## Appendix: Response of the topcoat time lag

### The question

A clean, alkali-soluble fluoropolymer topcoat of thickness $L$ = 90 nm separates a resist from immersion water. A soluble resist component diffuses through it. How do the protection lag and the mass leached per area after 30 s respond to each of these changes, made one at a time?

1. The thickness is doubled.
2. The diffusion coefficient is doubled.
3. The partition coefficient is halved.
4. The topcoat is no longer clean at the start, but uniformly loaded to one half of its resist-side concentration.

### Model and result

Let $x$ run from the resist ($x=0$) to the water ($x=L$), and count flux toward the water as positive. The topcoat concentration $C(x,t)$ obeys $\partial_t C = D\,\partial_x^2 C$ with constant $D$. From $t=0$ on, $C(0,t)=Kc$ and $C(L,t)=0$. Here $c$ is the fixed mass concentration in the resist, $K$ is the topcoat-to-resist partition coefficient, and the zero expresses a perfect water sink. The initial loading is $C(x,0)=fKc$, with $f=0$ for a clean topcoat.

Multiply the diffusion equation by $x/L$ and integrate by parts twice over the layer. With $J=-D\,\partial_x C$ this gives

$$\frac{d}{dt}\int_0^L \frac{x}{L}\,C\,dx = -J(L,t)+\frac{DKc}{L}.$$

The leached mass per area is $M(t)=\int_0^t J(L,t')\,dt'$. Integration in time yields

$$M(t)=\frac{DKc}{L}\,t-\int_0^L\frac{x}{L}\,\bigl[C(x,t)-C(x,0)\bigr]dx.$$

At long times $C$ tends to the linear profile $Kc(1-x/L)$, whose weighted integral is $KcL/6$. The initial loading contributes $fKcL/2$. Hence

$$M(t)\to\frac{DKc}{L}\,(t-\theta),\qquad \theta=\frac{L^2}{6D}\,(1-3f).$$

For the clean topcoat the lag is $\theta=L^2/(6D)$.

Expanding the deviation from the linear profile in $\sin(n\pi x/L)$ supplies the transient that must be added to this line:

$$\frac{2KcL}{\pi^2}\sum_{n=1}^{\infty}\frac{(f-1)(-1)^n-f}{n^2}\,e^{-n^2\pi^2Dt/L^2}.$$

The lag is the intercept of the long-time line, not a period without leaching. For a clean topcoat at $t=\theta$ the line is at zero, while the transient gives a leached mass of 0.0390 $KcL$.

The reduced contact time $Dt/L^2$ is varied in the plot, which shows the leached mass in units of $KcL$ for a topcoat that is clean at the start ($f=0$). The full result is already above zero at the lag, where the long-time line crosses zero, and it approaches that line from above.

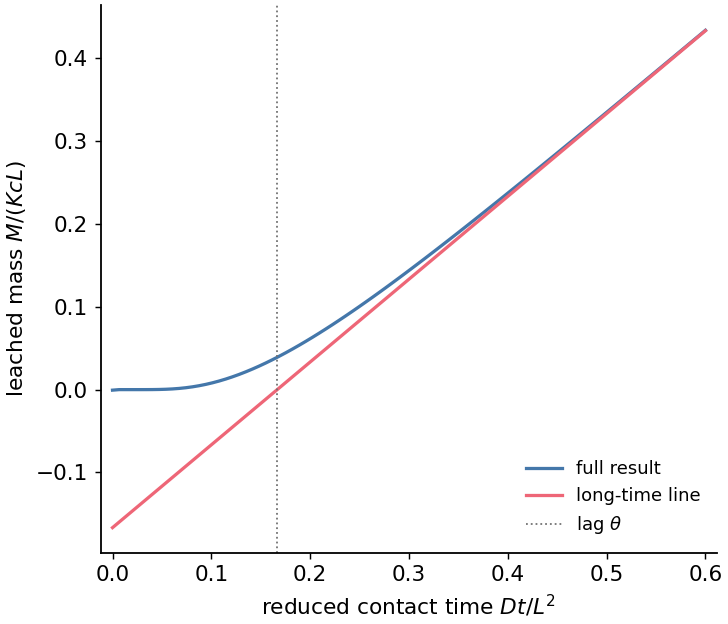

### Prediction by reasoning

**Thickness doubled.** The time to establish the profile scales as $L^2$, so the lag rises fourfold. The steady gradient halves, and so does the leaching rate. Both effects lower the leached mass, which therefore falls below one half of its reference value.

**Diffusion coefficient doubled.** The lag halves and the steady rate doubles. The long-time line has an earlier intercept and twice the slope, so the leached mass more than doubles.

**Partition coefficient halved.** The equation is linear, and every concentration in the initially clean layer is halved. The shape of the profile and its timing stay the same. The lag is unchanged, while the rate and the leached mass halve.

**Topcoat preloaded.** The boundary values are unchanged, and so is the steady rate. The weight $x/L$ averages to one half, so half of the preload is added to the long-time leached mass. The lag falls, and it changes sign at $f=1/3$. At $f=1/2$ it is negative: the long-time line reaches zero before water contact begins.

### Prediction by calculation

The model uses the assumed values $D$ = 10⁻¹¹ cm²/s, $K$ = 0.01 and $c$ = 0.05 g/cm³. The numbers below belong to this model. The leached mass is evaluated from the long-time line at 30 s.

| Case | Lag (s) | Steady rate (g cm⁻² s⁻¹) | Leached mass (g cm⁻²) | Mass relative to reference |
|---|---:|---:|---:|---:|
| Reference | 1.35 | 5.56 × 10⁻¹⁰ | 1.59 × 10⁻⁸ | 1 |
| $L$ doubled | 5.40 | 2.78 × 10⁻¹⁰ | 6.83 × 10⁻⁹ | 0.429 |
| $D$ doubled | 0.675 | 1.11 × 10⁻⁹ | 3.26 × 10⁻⁸ | 2.05 |
| $K$ halved | 1.35 | 2.78 × 10⁻¹⁰ | 7.96 × 10⁻⁹ | 0.500 |
| $f=1/2$ | −0.675 | 5.56 × 10⁻¹⁰ | 1.70 × 10⁻⁸ | 1.07 |

The transient is relatively largest for the doubled thickness, where it amounts to 2.87 × 10⁻⁵ of the tabulated mass.

The first two mass ratios follow from the reference lag $\theta_0=L^2/(6D)$:

$$\frac{M_{2L}}{M_0}=\frac12\,\frac{t-4\theta_0}{t-\theta_0}<\frac12,\qquad
\frac{M_{2D}}{M_0}=2\,\frac{t-\theta_0/2}{t-\theta_0}>2.$$

These inequalities hold for the long-time masses when $t>\theta_0$. Preloading instead adds the fixed amount $fKcL/2$ = 1.12 × 10⁻⁹ g/cm², so its relative effect decreases as the contact time grows.

Thickness and diffusion coefficient thus change both the lag and the rate, partitioning changes the rate alone, and preloading changes the lag alone.